Dynamic avalanche in a current filament: donor density and ionisation coefficient from avalanche voltages

PROBLEM

A silicon p⁺n diode rated at 4500 V has an n-layer 700 µm thick. The following readings are made for this exercise and rounded as data are. J is the density of the hole current extracted from the stored plasma, taken inside the filament. The uncertainties are independent relative standard uncertainties.

Static avalanche, J = 0: V₀ = 5650 V (1 %)
Filament, J₁ = 1000 A/cm² (3 %): V₁ = 418 V (2 %)
Control reading, J₂ = 500 A/cm²: V₂ = 690 V (2 %)

Infer the donor density N_D and the ionisation coefficient A from the first two readings, find their uncertainties, and test the model with the third.

Premises:
• The field is one-dimensional, and the p⁺ side takes up no voltage. V is the whole potential drop across the depletion layer.
• Holes cross this layer at the saturated velocity v_s, assumed to be 10⁷ cm/s. No electrons enter it from the p⁺ side.
• Electrons and holes have equal ionisation rates α = A Eᵐ, with an assumed m = 7.
• The charge of carriers generated by ionisation is left out of the field.
• The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute), and ε is this number times ε₀.

SOLUTION

(a) Field and avalanche condition

Extracted holes have density J/(q v_s). Their positive charge adds to that of the donors:

N_eff = N_D + J/(q v_s).

Let x run from the junction into the n-layer, and let E be the magnitude of the field. Poisson's equation gives

E(x) = E_m − g x, g = q N_eff/ε,

so the layer ends at W = E_m/g. The voltage is the area of the triangle, V = E_m²/(2g).

Let I = ∫₀ᵂ α dx. The total current density J_tot is the same at every x, and ionisation adds I J_tot to the hole current across the layer. Hence J_tot = J + I J_tot, or J_tot = J/(1 − I). This diverges at I = 1, which defines the avalanche voltage. With dx = −dE/g,

I = A E_m^(m+1)/[(m+1) g] = 1.

Solving for E_m and inserting it in V gives

V_av = [ε/(2q N_eff)] · [(m+1) q N_eff/(ε A)]^(2/(m+1)).

Thus V_av ∝ N_eff^(−(m−1)/(m+1)). For m > 1 it falls as J rises, so at the filament's avalanche voltage the surroundings, where J is smaller, remain below their own.

(b) Donor density

For m = 7 the exponent is −3/4. The ratio of the first two readings eliminates A:

u ≡ (V₀/V₁)^(4/3) = 1 + J₁/(q v_s N_D),

N_D = J₁/[q v_s (u − 1)].

The readings give u = 32.2 and N_D = 2.00 × 10¹³ cm⁻³. The extracted holes have density 6.24 × 10¹⁴ cm⁻³, which exceeds N_D.

(c) Ionisation coefficient

At J = 0, g₀ = q N_D/ε and E_m² = 2g₀V₀. Inserting these in I = 1 gives

A = 8g₀/(2g₀V₀)⁴ = ε³/(2q³N_D³V₀⁴) = 1.66 × 10⁻³⁵ cm⁶/V⁷.

The static layer width is W₀ = √(2V₀/g₀) = 604 µm, less than the thickness of the n-layer. In the filament V is smaller and g larger, so the layer is narrower still. The inferred values are therefore consistent with a triangular field in both states.

(d) Errors

Differentiating the logarithm of N_D, with v_s and m held fixed, gives to first order

δN_D/N_D = δJ₁/J₁ − (4/3)[u/(u−1)] (δV₀/V₀ − δV₁/V₁).

Since A ∝ N_D⁻³V₀⁻⁴, and N_D itself depends on V₀, the two contributions of V₀ must be added before squaring:

δA/A = −3 δJ₁/J₁ + [4/(u−1)] δV₀/V₀ − [4u/(u−1)] δV₁/V₁.

Adding the independent terms in quadrature gives relative standard uncertainties of 4.3 % for N_D and 12 % for A. In absolute terms these are 8.6 × 10¹¹ cm⁻³ and 2.0 × 10⁻³⁶ cm⁶/V⁷.

The assumed velocity enters separately: at fixed readings N_D ∝ 1/v_s and A ∝ v_s³. Both results are thus conditional on the assumed v_s and m.

(e) Control reading

Eliminating N_D and A from the voltage law gives

V_av(J₂) = V₀ [1 + (u − 1) J₂/J₁]^(−3/4) = 687 V.

This prediction does not contain v_s. It differs from V₂ by less than the standard uncertainty of that reading, 14 V, so the control reading is compatible with the model.

The quantity (V₀/V)^(4/3) is plotted against J, with V₀ = 5650 V and m = 7 held fixed; V is the avalanche voltage at J. In this form the voltage law is a straight line, which the first two readings determine. The control reading at 500 A/cm² lies close to this line.

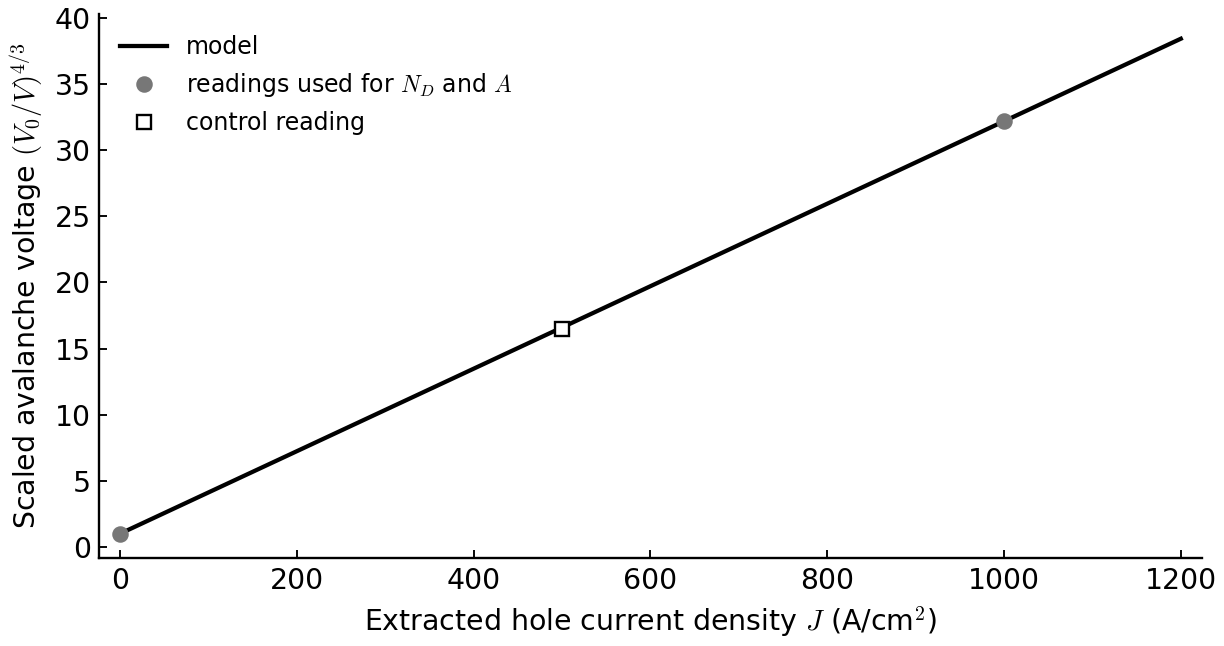

ANSWER

N_D = 2.00 × 10¹³ cm⁻³ (± 4.3 %)
A = 1.66 × 10⁻³⁵ cm⁶/V⁷ (± 12 %), for α = A E⁷